# Saturation of the retained dose under sputtering

**Student:** I am implanting As⁺ into silicon from a plasma. Ions keep arriving and each one stops in the solid, so the arsenic content should grow as long as the plasma is on. Yet you claim that it levels off.

**Lecturer:** I claim it for a model with sputtering. The claim is

$$D_\infty=\frac{N}{Y}\,\langle x\rangle ,$$

where $D_\infty$ is the saturated number of retained arsenic atoms per area, $N$ the number of silicon atoms per volume, $Y$ the number of silicon atoms sputtered per incident ion, and $\langle x\rangle$ the mean depth at which an ion stops.

**Student:** Then state what you assume, so that I know what to attack.

**Lecturer:** Depth $x$ is measured inward from the momentary surface, which sits at $x=0$. The fluence $\Phi$ is the number of ions that have arrived per area. The premises are these.

1. The surface stays flat. It is removed by sputtering alone, with constant $Y$, and no film is deposited on it.
2. Arsenic arrives as ions alone, and each ion stops in the solid. The probability that it stops between $x$ and $x+dx$ is $f(x)\,dx$. The density $f$ does not change with fluence, and $\int_0^\infty f\,dx=1$.
3. A stopped arsenic atom keeps its place in the silicon until the surface reaches it, and then it leaves. There is no diffusion and no relocation by recoils.
4. Arsenic takes up no volume, so it does not push the silicon apart.
5. The mean depth $\langle x\rangle=\int_0^\infty x f(x)\,dx$ is finite, and the silicon contains no arsenic at the start.

**Student:** I will come back to number 4.

**Lecturer:** I expect you to. First, the motion of the surface. One ion per area removes $Y$ silicon atoms per area. These filled a layer of thickness

$$s=\frac{Y}{N}.$$

So $s$ has the dimension of a volume, and a fluence $\Phi$ removes the thickness $s\Phi$.

## The profile at finite fluence

**Student:** The surface moves while the profile builds up. How do you add contributions whose zero of depth keeps shifting?

**Lecturer:** By following each contribution. Take the ions that arrive between fluences $\Phi'$ and $\Phi'+d\Phi'$. An atom that stops at depth $u$ below the surface of that moment has, at the later fluence $\Phi$, the smaller depth

$$x=u-s(\Phi-\Phi').$$

Atoms found at $x$ now therefore started at $u=x+s(\Phi-\Phi')$. The shift is the same for all atoms of this group, so it does not stretch the distribution. The group contributes $f\big(x+s(\Phi-\Phi')\big)\,d\Phi'$ to the concentration $c(x,\Phi)$. Summing over all groups gives

$$c(x,\Phi)=\int_0^\Phi f\big(x+s(\Phi-\Phi')\big)\,d\Phi'.$$

Now use $u$ as the variable, with $du=-s\,d\Phi'$. The limit $\Phi'=0$ becomes $u=x+s\Phi$, and $\Phi'=\Phi$ becomes $u=x$. Hence

$$c(x,\Phi)=\frac1s\int_x^{x+s\Phi}f(u)\,du=\frac{N}{Y}\int_x^{x+s\Phi}f(u)\,du .$$

**Student:** I would have written a transport equation. Does your sum obey it?

**Lecturer:** In the frame of the surface, material drifts toward smaller $x$ by $s$ per unit fluence, and ions supply $f(x)$. The equation is

$$\frac{\partial c}{\partial\Phi}=s\,\frac{\partial c}{\partial x}+f(x).$$

For continuous $f$, differentiating the limits of the integral gives

$$\frac{\partial c}{\partial\Phi}=f(x+s\Phi),\qquad s\,\frac{\partial c}{\partial x}=f(x+s\Phi)-f(x).$$

Adding $f(x)$ to the second expression yields the first. The initial condition $c(x,0)=0$ holds as well, because the two limits coincide at $\Phi=0$.

## The steady profile

**Student:** And for a long exposure?

**Lecturer:** Define the fraction of ions that stop deeper than $x$,

$$F(x)=\int_x^\infty f(u)\,du,\qquad F(0)=1 .$$

Then $c(x,\Phi)=(N/Y)\,[F(x)-F(x+s\Phi)]$. Since $f$ is normalised, $F(x+s\Phi)\to0$ as $\Phi\to\infty$, and

$$c_\infty(x)=\frac{N}{Y}\,F(x).$$

**Student:** So the steady profile is highest at the surface, even if hardly any ion stops there?

**Lecturer:** Yes, because $F$ cannot increase with depth. The surface keeps moving into material that was doped when it lay deeper. At the surface $c_\infty(0)=N/Y$, so the arsenic carried out per ion is $s\,c_\infty(0)=1$. One atom leaves for each ion that arrives. That answers your first objection: arrival continues, but removal has caught up with it.

## The retained dose

**Student:** A profile can converge at each depth while its area does something else. You still owe me the dose.

**Lecturer:** Then I compute the area at finite fluence and take the limit afterwards. With $\delta=s\Phi$ for the thickness removed,

$$D(\Phi)=\int_0^\infty c\,dx=\frac{N}{Y}\int_0^\infty dx\int_x^{x+\delta}f(u)\,du .$$

The integrand is nonnegative, so Tonelli's theorem permits exchanging the order. For fixed $u$, the condition $x\le u\le x+\delta$ with $x\ge0$ means that $x$ runs from $\max(0,u-\delta)$ to $u$. The length of that interval is $\min(u,\delta)$. Therefore

$$D(\Phi)=\frac{N}{Y}\int_0^\infty \min(u,\delta)\,f(u)\,du .$$

**Student:** And the limit?

**Lecturer:** The difference from the claimed value is

$$\frac{N}{Y}\langle x\rangle-D(\Phi)=\frac{N}{Y}\int_\delta^\infty (u-\delta)f(u)\,du .$$

It is nonnegative and at most $(N/Y)\int_\delta^\infty u f(u)\,du$. This bound is the tail of a convergent integral, by premise 5, and tends to zero as $\delta\to\infty$. So

$$\boxed{D_\infty=\frac{N}{Y}\int_0^\infty x f(x)\,dx=\frac{N}{Y}\langle x\rangle .}$$

**Student:** Is there a way to see this without exchanging integrals?

**Lecturer:** An atom that stops at depth $u$ stays until the surface has moved by $u$. That takes the fluence $u/s=Nu/Y$. In the steady state, the number present per area is the arrival rate, one per unit fluence, times the mean length of stay, $N\langle x\rangle/Y$.

**Student:** So I may insert the depth where $f$ has its peak?

**Lecturer:** No, the length of stay is averaged over all ions, which calls for the mean. The two depths can differ for a skewed density. The normalisation matters too. If a fraction $\eta<1$ of the ions stopped in the solid and the rest were reflected, $\int_0^\infty f\,dx$ would be $\eta$. The integral $\int_0^\infty xf\,dx$ would then be $\eta$ times the mean depth of the stopped ions, and the dose would carry that factor.

**Student:** Does the shape of $f$ matter at all, then?

**Lecturer:** For $D_\infty$ it enters through the mean alone. For the approach to saturation the whole shape enters. Integrating $c=(N/Y)[F(x)-F(x+\delta)]$ over depth gives

$$D(\Phi)=\frac{N}{Y}\int_0^{\delta}F(x)\,dx,\qquad \frac{dD}{d\Phi}=F(s\Phi).$$

The first ions are all retained, since $F(0)=1$. The retained share of each further ion, net of what is sputtered, falls as $F$ does.

## The objection about volume

**Student:** Now number 4. Your surface concentration is $N/Y$. For $Y<1$ that puts more arsenic atoms into a volume than it had silicon atoms. You cannot call that arsenic without volume.

**Lecturer:** The objection is sound, and we can work out what it changes. Replace premise 4: an arsenic atom now takes the same volume as a silicon atom, so the total density is $N$ at every depth. Keep $f$ and $Y$ fixed, assume that a steady state is reached, and let all atoms at a given depth drift with the same velocity.

Count the atoms that cross the plane at depth $x$ toward the surface, per incident ion.

- Silicon has no source inside the solid. Its flow is the same at every depth and equals what leaves the surface, $Y$.
- Arsenic deposited below $x$ must cross the plane, since the content below it is steady. Its flow is $F(x)$.

Equal velocities make the composition equal to the ratio of flows:

$$c_v(x)=N\,\frac{F(x)}{Y+F(x)} .$$

**Student:** That stays below $N$ for every positive $Y$. What has become of your old formula?

**Lecturer:** It survives as a ratio. The silicon density is $N-c_v=NY/(Y+F)$, so $c_v/(N-c_v)=F/Y$. The earlier profile divided by $N$ is the number of arsenic atoms per silicon atom. The dose becomes

$$D_v=N\int_0^\infty\frac{F(x)}{Y+F(x)}\,dx .$$

Since $0\le F\le1$, the denominator lies between $Y$ and $Y+1$. With $\int_0^\infty F\,dx=\langle x\rangle$ this gives

$$\frac{N\langle x\rangle}{Y+1}\;\le\; D_v\;\le\;\frac{N\langle x\rangle}{Y}=D_\infty .$$

The ratio $D_v/D_\infty$ is at least $Y/(Y+1)$, which tends to 1 for large $Y$. So the boxed result is the limit of dilute arsenic, and outside that limit it is an upper bound within this extended model.

## Illustration: As⁺ at 2 keV into silicon

**Student:** Put numbers in. My ions have 2 keV.

**Lecturer:** The energy enters through $f$ and $Y$, for which I take model values. I assume $N=$ 5.0 × 10²² cm⁻³, $Y=$ 1.5, and the range density

$$f(x)=\frac{x^3}{6a^4}\,e^{-x/a}$$

with an assumed length $a=$ 1 nm. This density is normalised. Its peak lies at $3a$ and its mean at $\langle x\rangle=4a=$ 4.0 nm. The boxed result gives

$$D_\infty=\frac{4Na}{Y},$$

which is 1.33 × 10¹⁶ cm⁻². The peak depth in place of the mean would have given three quarters of that.

**Student:** How long must I wait for it?

**Lecturer:** Repeated integration by parts gives, with $t=x/a$,

$$F=e^{-t}\left(1+t+\frac{t^2}{2}+\frac{t^3}{6}\right).$$

Integrating once more up to $\delta=za$ gives

$$D=\frac{Na}{Y}\left[4-e^{-z}\left(4+3z+z^2+\frac{z^3}{6}\right)\right].$$

Setting this equal to 95 % of $D_\infty$ and solving numerically yields $z=$ 6.23. The surface has then receded by 6.23 nm, and the fluence $\Phi=Nza/Y$ is 2.08 × 10¹⁶ cm⁻². Of all the arsenic that arrived up to then, 61.0 % is still in the silicon.

Fluence $\Phi$ runs along the horizontal axis of the plot, and the curve is the retained dose $D(\Phi)$ without arsenic volume, for fixed $N=$ 5.0 × 10²² cm⁻³, $Y=$ 1.5 and $a=$ 1 nm. The dose first grows almost in step with the fluence, then bends over and approaches $D_\infty$ from below. The vertical line marks the fluence at which it reaches 95 % of that value.

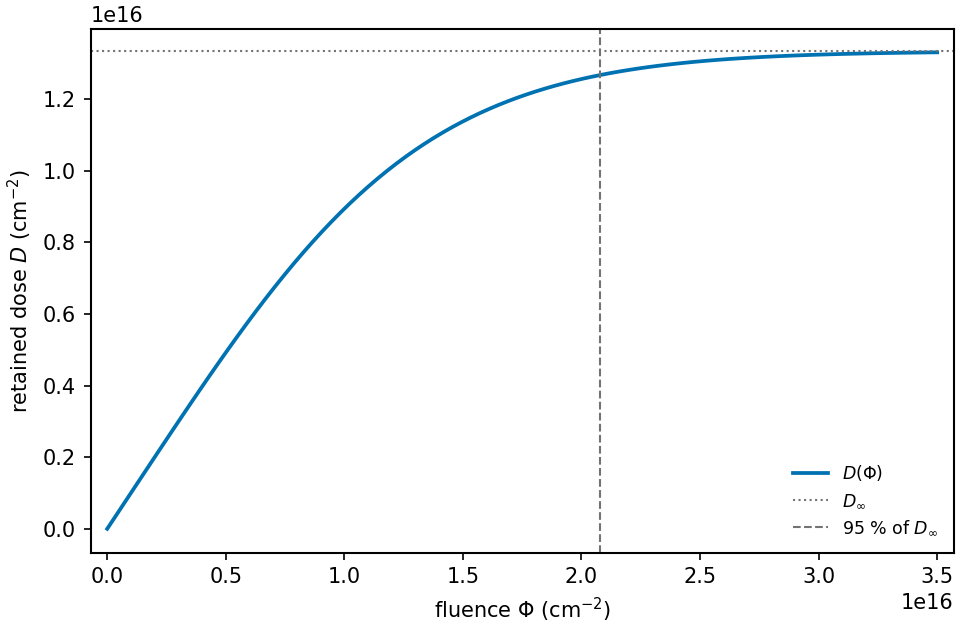

**Student:** And my objection about volume?

**Lecturer:** It counts here. The boxed model puts 3.33 × 10²² cm⁻³ of arsenic at the surface, which is not dilute against $N$. With the volume included, the surface fraction is $1/(Y+1)$, or 40 %. Numerical integration of $F/(Y+F)$ gives

| Quantity | Value in cm⁻² |
|---|---|
| lower bound $N\langle x\rangle/(Y+1)$ | 8.00 × 10¹⁵ |
| saturated dose with arsenic volume, $D_v$ | 9.16 × 10¹⁵ |
| saturated dose without arsenic volume, $D_\infty$ | 1.33 × 10¹⁶ |

For these assumed parameters, giving arsenic its volume lowers the saturated dose by 31.3 %.